\section*{Definitions and the statement to be derived}

I work with real dynamical variables in a stationary ensemble, with scalar product $(X,Y)=\langle XY\rangle$ and norm $\|X\|^2=(X,X)$. I take the time evolution $X\mapsto X(t)$ to be a group of linear maps that preserves the scalar product and is continuous in $t$ in this norm. Its generator $L$ is defined by $\dot X=LX$.

I choose a variable $A=A(0)$ with $\|A\|=1$ whose derivatives $L^nA$ all have finite norm and are linearly independent. I define $f_n$ as $L^nA$ plus the combination of lower derivatives that makes it orthogonal to $A,\dots,L^{n-1}A$, so that $f_0=A$. The $f_n$ form a fixed basis built at time zero, and $\dot f_n$ means $Lf_n$. I set
\begin{equation}\label{defs}
h_n=(f_n,f_n),\qquad \Delta_n=\frac{h_n}{h_{n-1}}\quad(n\ge1),\qquad a_n(t)=\frac{(f_n,A(t))}{h_n}.
\end{equation}
Then $h_n=\Delta_1\cdots\Delta_n$, $a_n(0)=\delta_{n0}$, and $a_0(t)$ is the normalised autocorrelation function of $A$. My conventions at the lower end are $f_{-1}=0$, $a_{-1}=0$ and $\Delta_0=0$.

I want to derive the expansion and the two recurrence relations
\begin{equation}\label{expansion}
A(t)=\sum_{n=0}^{\infty}a_n(t)f_n,
\end{equation}
\begin{equation}\label{rr1}
f_{n+1}=\dot f_n+\Delta_nf_{n-1},
\end{equation}
\begin{equation}\label{rr2}
\Delta_{n+1}a_{n+1}=-\dot a_n+a_{n-1},
\end{equation}
together with three closed solutions. With a constant $D>0$ and $\Omega=\sqrt D$, these are
\begin{equation}\label{cases}
\begin{array}{lll}
\mbox{(I)} & \Delta_n=D\ \ (n\ge1), & a_0=J_1(2\Omega t)/(\Omega t),\\
\mbox{(II)} & \Delta_1=2D,\ \Delta_n=D\ \ (n\ge2), & a_0=J_0(2\Omega t),\\
\mbox{(III)} & \Delta_n=nD\ \ (n\ge1), & a_0=e^{-Dt^2/2},
\end{array}
\end{equation}
where $J_n$ is the Bessel function of the first kind. Each route adds its own premise for the convergence of \eqref{expansion}.

My model system is a classical chain of equal masses $m$, with displacements $u_j$, velocities $v_j$ and nearest-neighbour force constant $K$:
\begin{equation}\label{chain}
H=\sum_j\left[\frac m2v_j^2+\frac K2(u_{j+1}-u_j)^2\right],\qquad D=\frac Km.
\end{equation}
In the canonical ensemble at temperature $T$ and zero tension, the velocities and bond extensions are independent Gaussian variables of zero mean, with variances $k_BT/m$ and $k_BT/K$. I take $A=\sqrt{m/k_BT}\,v_0$ in two geometries. For the \emph{end atom}, $j=0,1,2,\dots$ and the chain has a free end at $j=0$. For the \emph{interior atom}, $j$ runs over all integers.

\section*{Route 1: orthogonalisation and equations of motion}

\subsection*{The two recurrences}

Differentiating $(X(t),Y(t))=(X,Y)$ at $t=0$ gives
\begin{equation}\label{anti}
(LX,Y)=-(X,LY).
\end{equation}
The variable $Lf_n$ has the leading term $L^{n+1}A$, so I can write $Lf_n=f_{n+1}+\sum_{k\le n}c_kf_k$, with
\begin{equation}
c_kh_k=(f_k,Lf_n)=-(Lf_k,f_n).
\end{equation}
For $k\le n-2$, the variable $Lf_k$ contains derivatives of order below $n$, so $c_k=0$. For $k=n$, the product $(f_n,Lf_n)$ equals its own negative, so $c_n=0$. For $k=n-1$, I have $(Lf_{n-1},f_n)=h_n$, so $c_{n-1}=-\Delta_n$. Hence $Lf_n=f_{n+1}-\Delta_nf_{n-1}$, which is \eqref{rr1}.

Next I differentiate the definition of $a_n$ and move $L$ onto the basis vector:
\begin{equation}
h_n\dot a_n=(f_n,LA(t))=-(Lf_n,A(t))=-h_{n+1}a_{n+1}+\Delta_nh_{n-1}a_{n-1}.
\end{equation}
Division by $h_n$ gives \eqref{rr2}. Since $\|A(t)\|=1$, the Cauchy--Schwarz inequality also gives
\begin{equation}\label{bound}
|a_n(t)|\le h_n^{-1/2}.
\end{equation}

\subsection*{Convergence of the expansion}

I assume $\Delta_n\le cn$ for some constant $c$; all three sequences in \eqref{cases} satisfy this with $c=2D$. For the unit vectors $e_n=f_n/\sqrt{h_n}$, relation \eqref{rr1} reads
\begin{equation}
Le_n=\sqrt{\Delta_{n+1}}\,e_{n+1}-\sqrt{\Delta_n}\,e_{n-1}.
\end{equation}
On the span of $e_0,\dots,e_{k-1}$, the raising part and the lowering part each have norm at most $\sqrt{ck}$. Applying $L$ to $A$ a total of $k$ times therefore gives
\begin{equation}\label{growth}
\|L^kA\|\le(2\sqrt c)^k\sqrt{k!}.
\end{equation}
Because the evolution preserves norms, the remainder after $k$ terms of the Taylor series of $A(t)$ has norm at most $|t|^k\|L^kA\|/k!$. By \eqref{growth} this tends to zero for every $t$. Thus $A(t)$ lies in the closed span of the $f_n$, which proves \eqref{expansion}, and Parseval's identity gives $\sum_nh_na_n^2=1$.

\subsection*{Cases I and II by Laplace transformation}

I write $\tilde a_n(z)=\int_0^\infty e^{-zt}a_n(t)\,dt$ with real $z>0$. In both cases $\Delta_n=D$ for $n\ge2$, so \eqref{rr2} becomes
\begin{equation}\label{laplace}
z\tilde a_0+\Delta_1\tilde a_1=1,\qquad D\tilde a_{n+1}+z\tilde a_n-\tilde a_{n-1}=0\quad(n\ge1).
\end{equation}
The second equation has constant coefficients and the characteristic equation $Dr^2+zr-1=0$. One root is
\begin{equation}
r=\frac{\sqrt{z^2+4D}-z}{2D},\qquad 0<r<\frac1\Omega,
\end{equation}
and the other is $-1/(Dr)$, whose modulus exceeds $1/\Omega$. The bound \eqref{bound} implies $|\tilde a_n|\le\Omega^{-n}/z$, which excludes the second root. Therefore
\begin{equation}\label{geometric}
\tilde a_n=r^n\tilde a_0,\qquad \tilde a_0=\frac1{z+\Delta_1r}.
\end{equation}
For $\Delta_1=D$ the characteristic equation gives $z+Dr=1/r$, so $\tilde a_n=r^{n+1}$. For $\Delta_1=2D$ I have $z+2Dr=\sqrt{z^2+4D}$, so $\tilde a_n=r^n/\sqrt{z^2+4D}$. I invert with the Bessel transform pairs
\begin{equation}\label{pairs}
\int_0^\infty e^{-zt}J_n(2\Omega t)\,dt=\frac{(\Omega r)^n}{\sqrt{z^2+4D}},\qquad
\int_0^\infty e^{-zt}\,\frac{nJ_n(2\Omega t)}{t}\,dt=(\Omega r)^n,
\end{equation}
of which the second holds for $n\ge1$. The results are
\begin{equation}\label{bessel}
\mbox{(I)}\quad a_n=\frac{(n+1)J_{n+1}(2\Omega t)}{\Omega^{n+1}t},\qquad
\mbox{(II)}\quad a_n=\frac{J_n(2\Omega t)}{\Omega^n}.
\end{equation}
Setting $n=0$ gives the first two lines of \eqref{cases}.

\subsection*{Case III by a generating function}

For $\Delta_n=nD$ I define $G(y,t)=\sum_na_n(t)y^n$. The bound \eqref{bound} now reads $|a_n|\le(n!\,D^n)^{-1/2}$. Together with \eqref{rr2}, it makes this series and its termwise derivatives converge uniformly for bounded $y$. Multiplying \eqref{rr2} by $y^n$ and summing, I obtain
\begin{equation}
\partial_tG+D\,\partial_yG=yG,\qquad G(y,0)=1.
\end{equation}
Along a characteristic $y=y_0+Dt$ this says $d\ln G/dt=y_0+Dt$, so $\ln G=y_0t+Dt^2/2=yt-Dt^2/2$. The coefficient of $y^n$ in $G$ is
\begin{equation}\label{gauss}
a_n=\frac{t^n}{n!}\,e^{-Dt^2/2},
\end{equation}
and $n=0$ gives the third line of \eqref{cases}.

\subsection*{The basis of the chain}

I interleave velocities and extensions in one orthonormal sequence,
\begin{equation}
x_{2j}=\sqrt{\frac m{k_BT}}\,v_j,\qquad x_{2j+1}=\sqrt{\frac K{k_BT}}\,(u_{j+1}-u_j).
\end{equation}
The equations of motion from \eqref{chain} then take the single form $Lx_l=\Omega(x_{l+1}-x_{l-1})$, with $A=x_0$.

For the end atom, $l\ge0$ and $x_{-1}=0$. Each application of $L$ reaches one new variable, so orthogonalisation leaves $f_n=\Omega^nx_n$. Hence $h_n=D^n$, and the end atom realises case I.

For the interior atom, each application of $L$ reaches one new variable on either side. Starting from $f_1=\Omega(x_1-x_{-1})$, I find $Lf_1=D(x_2+x_{-2})-2Dx_0$, and induction gives
\begin{equation}
f_n=\Omega^n\left[x_n+(-1)^nx_{-n}\right]\qquad(n\ge1).
\end{equation}
Hence $h_0=1$ and $h_n=2D^n$ for $n\ge1$, and the interior atom realises case II.

\section*{Route 2: spectral measure and orthogonal polynomials}

\subsection*{From variables to functions of frequency}

I start again from the definitions \eqref{defs}. Stationarity gives $(A(t),A(t'))=a_0(t-t')$, so $a_0$ is real, even, continuous and positive definite. By Bochner's theorem there is an even probability measure $\rho$ with
\begin{equation}
a_0(t)=\int e^{i\omega t}\,d\rho(\omega).
\end{equation}
The assignment $A(t)\mapsto e^{i\omega t}$ therefore preserves scalar products, when functions of $\omega$ are given the product $\int g_1^*g_2\,d\rho$. It extends to an isometry on the closed span of the $A(t)$. Taking difference quotients shows that a time derivative becomes multiplication by $i\omega$, so $L^nA\mapsto(i\omega)^n$. The finite norms of the derivatives make all moments of $\rho$ finite, and their linear independence gives every nonzero polynomial a positive norm.

Let $p_n(\omega)$ be the monic orthogonal polynomials of $\rho$, with $p_{-1}=0$. Since $\rho$ is even, $p_n$ has parity $(-1)^n$. Thus $i^np_n$ is a real polynomial in $i\omega$ with leading term $(i\omega)^n$, orthogonal to all lower powers. This identifies it as the image of $f_n$, and consequently
\begin{equation}\label{spectral}
h_n=\int p_n^2\,d\rho,\qquad a_n(t)=\frac{(-i)^n}{h_n}\int p_n(\omega)\,e^{i\omega t}\,d\rho.
\end{equation}

\subsection*{The recurrences and the expansion}

The polynomial $\omega p_n-p_{n+1}$ has degree at most $n-1$, because the leading terms cancel and parity removes the power $\omega^n$. It is orthogonal to $p_k$ for $k\le n-2$, because $\omega p_k$ has degree below $n$. Its scalar product with $p_{n-1}$ is $\int p_n\,\omega p_{n-1}\,d\rho=h_n$. Therefore
\begin{equation}\label{three}
\omega p_n=p_{n+1}+\Delta_np_{n-1}.
\end{equation}
Multiplication by $i^{n+1}$ turns this into $i\omega\,(i^np_n)=i^{n+1}p_{n+1}-\Delta_n\,i^{n-1}p_{n-1}$, the image of \eqref{rr1}. Differentiating \eqref{spectral} under the integral and inserting \eqref{three}, I get
\begin{equation}
\dot a_n=\frac{(-i)^{n-1}}{h_n}\int(p_{n+1}+\Delta_np_{n-1})\,e^{i\omega t}\,d\rho=-\Delta_{n+1}a_{n+1}+a_{n-1},
\end{equation}
which is \eqref{rr2}.

I now assume that for some $\epsilon>0$
\begin{equation}\label{expmoment}
\int e^{\epsilon|\omega|}\,d\rho<\infty.
\end{equation}
Under this condition two theorems of the moment problem apply: the polynomials are dense among the square-integrable functions of $\rho$, and no other measure has the same moments. Density gives $e^{i\omega t}=\sum_na_n(t)\,i^np_n(\omega)$ in the mean square, which is the image of \eqref{expansion}.

The $\Delta_n$ fix the polynomials through \eqref{three}, and the conditions $\int p_n\,d\rho=\delta_{n0}$ then fix the moments one after another. To solve a given sequence $\Delta_n$, it is therefore enough to find one measure that produces it and satisfies \eqref{expmoment}.

\subsection*{Measures from the normal modes}

The chain obeys $\ddot u_j=D(u_{j+1}-2u_j+u_{j-1})$, and a free end is expressed by $u_{-1}=u_0$. The modes of the infinite chain are $\phi_q(j)=e^{iqj}/\sqrt{2\pi}$ with $-\pi<q<\pi$. Those of the chain with a free end are $\phi_q(j)=\sqrt{2/\pi}\,\cos[q(j+1/2)]$ with $0<q<\pi$. Both sets satisfy $\int\phi_q(j)\phi_q^*(l)\,dq=\delta_{jl}$ and have the frequencies $\omega_q=2\Omega|\sin(q/2)|$.

The initial velocity $v_0$ is uncorrelated with the other velocities and with all extensions. Its autocorrelation is thus the coefficient of $v_0(0)$ in $v_0(t)$:
\begin{equation}
a_0(t)=\int|\phi_q(0)|^2\cos(\omega_qt)\,dq.
\end{equation}
I substitute $|q|=\pi-2\theta$, so that $\omega=2\Omega\cos\theta$, and include the negative frequencies by letting $\theta$ run from $0$ to $\pi$. This gives
\begin{equation}\label{measures}
d\rho_{\rm end}=\frac2\pi\sin^2\theta\,d\theta,\qquad d\rho_{\rm int}=\frac{d\theta}{\pi}.
\end{equation}
Both measures are confined to $|\omega|\le2\Omega$ and so satisfy \eqref{expmoment}. For the integrals in \eqref{spectral} I use Bessel's representation
\begin{equation}\label{besselint}
\frac1\pi\int_0^\pi e^{i\xi\cos\theta}\cos n\theta\,d\theta=i^nJ_n(\xi),\qquad \xi=2\Omega t.
\end{equation}

\subsection*{Cases I and II from Chebyshev polynomials}

For the end atom, the functions $p_n=\Omega^n\sin[(n+1)\theta]/\sin\theta$ are monic polynomials in $\omega$. Orthogonality of the sines makes them orthogonal under $\rho_{\rm end}$, with $h_n=D^n$, so $\Delta_n=D$. With $2\sin[(n+1)\theta]\sin\theta=\cos n\theta-\cos[(n+2)\theta]$, equations \eqref{spectral} and \eqref{besselint} give
\begin{equation}
a_n=\frac{J_n(\xi)+J_{n+2}(\xi)}{\Omega^n}=\frac{(n+1)J_{n+1}(2\Omega t)}{\Omega^{n+1}t},
\end{equation}
where the last step uses $J_n+J_{n+2}=2(n+1)J_{n+1}/\xi$.

For the interior atom, the monic polynomials are $p_0=1$ and $p_n=2\Omega^n\cos n\theta$ for $n\ge1$. Orthogonality of the cosines gives $h_n=2D^n$ for $n\ge1$, so $\Delta_1=2D$ and all later $\Delta_n$ equal $D$. Equations \eqref{spectral} and \eqref{besselint} give
\begin{equation}
a_n=\frac{(-i)^n}{2D^n}\,2\Omega^n\,i^nJ_n(\xi)=\frac{J_n(2\Omega t)}{\Omega^n}.
\end{equation}
Both families agree with \eqref{bessel} for every $n$.

\subsection*{Case III from Hermite polynomials}

I try the Gaussian measure $d\rho=w\,d\omega$, which satisfies \eqref{expmoment}, and define monic polynomials by Rodrigues' formula:
\begin{equation}
w=\frac{e^{-\omega^2/2D}}{\sqrt{2\pi D}},\qquad p_n=\frac{(-D)^n}{w}\,\frac{d^nw}{d\omega^n}.
\end{equation}
For a polynomial or plane wave $g(\omega)$, integrating by parts $n$ times gives
\begin{equation}
\int p_n\,g\,w\,d\omega=D^n\int\frac{d^ng}{d\omega^n}\,w\,d\omega.
\end{equation}
Taking for $g$ a polynomial of degree below $n$ proves orthogonality. Taking $g=p_n$ gives $h_n=n!\,D^n$, so $\Delta_n=nD$. Taking $g=e^{i\omega t}$ gives
\begin{equation}
a_n=\frac{(-i)^n}{n!\,D^n}\,D^n(it)^n\,e^{-Dt^2/2}=\frac{t^n}{n!}\,e^{-Dt^2/2},
\end{equation}
in agreement with \eqref{gauss}.

\section*{Langevin equation and time scales of the chain}

From \eqref{expansion} and \eqref{geometric} I obtain $(z+\Delta_1r)\tilde A=A+\sum_{n\ge1}r^nf_n$, where the series converges because $\Omega r<1$. Inversion with \eqref{pairs} gives the generalised Langevin equation
\begin{equation}
\dot A(t)=-\int_0^tM(t-t')A(t')\,dt'+F(t),
\end{equation}
with
\begin{equation}
M(t)=\Delta_1\frac{J_1(2\Omega t)}{\Omega t},\qquad F(t)=\sum_{n\ge1}\frac{nJ_n(2\Omega t)}{\Omega^nt}\,f_n.
\end{equation}
The force contains no $f_0$ and starts from $F(0)=f_1$, so $(F(t),A)=0$ and $(F(t),F(0))=M(t)$. The friction rate $\gamma=\int_0^\infty M\,dt$ is the limit of $\Delta_1r$ as $z\to0$, namely $\Delta_1/\Omega$.

For a chain with a copper force constant I take the given mass $m=$ 63.546 amu and the compiled Debye temperature of copper, $\Theta=$ 343 K (listed by Wikipedia). I fix $K$ by an assumed rule of the model: the top frequency $2\Omega$ of the chain equals $k_B\Theta/\hbar$. Then $K=m(k_B\Theta/2\hbar)^2$ is 53.2 N/m, $\Omega$ is 22.5 ps$^{-1}$, and $D$ is 504 ps$^{-2}$.

The velocity correlation of the interior atom first changes sign when $2\Omega t$ reaches 2.405, the first zero of $J_0$, at 53.6 fs. That of the end atom first changes sign when $2\Omega t$ reaches 3.832, the first positive zero of $J_1$, at 85.3 fs. The friction rate is $2\Omega$, or 44.9 ps$^{-1}$, for the interior atom and $\Omega$, or 22.5 ps$^{-1}$, for the end atom. These numbers belong to the model chain with the assumed rule for $K$.

Compared with the end atom, the interior atom has a velocity correlation that falls sooner and then oscillates more strongly, as the plot of $a_0(t)$ for $\Omega=$ 22.5 ps$^{-1}$ shows, with the first zeros marked at 53.6 fs and 85.3 fs. I also draw the Gaussian of case III for the same $D$. It shares $\Delta_1=D$ with the end atom and so starts with the same curvature, but it decays without changing sign.

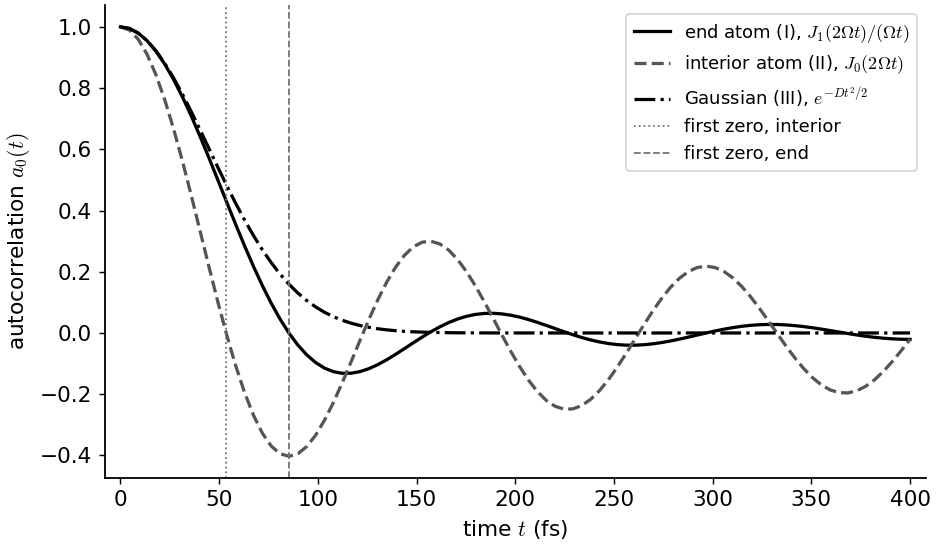

\section*{What each route assumes}

\paragraph{Shared premises.} Both routes use a stationary ensemble, a continuous evolution that preserves the scalar product, and a variable whose derivatives have finite norm and are linearly independent. For the chain, both use classical statistics, equal masses, harmonic nearest-neighbour bonds and infinite length. The temperature cancels from $\Delta_n$ and $a_n$, because both variances are proportional to $k_BT$. A finite chain has finitely many independent linear variables, so some $f_N$ vanishes and none of the sequences in \eqref{cases} arises.

\paragraph{Route 1.} I obtained the recurrences from the antisymmetry \eqref{anti}, and the expansion from the further premise $\Delta_n\le cn$. The bound \eqref{bound} selected the root of the difference equation and justified the generating function. The input is the sequence $\Delta_n$, from which the $a_n$ are calculated without a trial solution. For the chain I needed the local equations of motion and the equal-time covariances, but no normal modes.

\paragraph{Route 2.} I obtained the recurrences from Bochner's theorem and the evenness of $\rho$. Condition \eqref{expmoment} supplied both the expansion and the uniqueness that lets one measure stand for every system with the same $\Delta_n$. The input is the measure, which I took from the normal modes in cases I and II and from a trial weight in case III.

\paragraph{Relation between the convergence premises.} The growth premise of route 1 implies that of route 2. By \eqref{growth}, the even moments $\int\omega^{2k}d\rho=\|L^kA\|^2$ are at most $(4c)^kk!$. The moment series of $\int\cosh(\epsilon\omega)\,d\rho$ then converges for every $\epsilon$, which gives \eqref{expmoment}.

\paragraph{Spectrum required by case III.} If $\rho$ is confined to $|\omega|\le\omega_{\max}$, squaring and integrating \eqref{three} gives $h_{n+1}\le\int\omega^2p_n^2\,d\rho\le\omega_{\max}^2h_n$. Every $\Delta_n$ is then at most $\omega_{\max}^2$, which is $(2\Omega)^2$ for the chain. The Gaussian solution, whose $\Delta_n$ grow without bound, therefore requires an unbounded spectrum and cannot be the velocity correlation of an atom in this chain.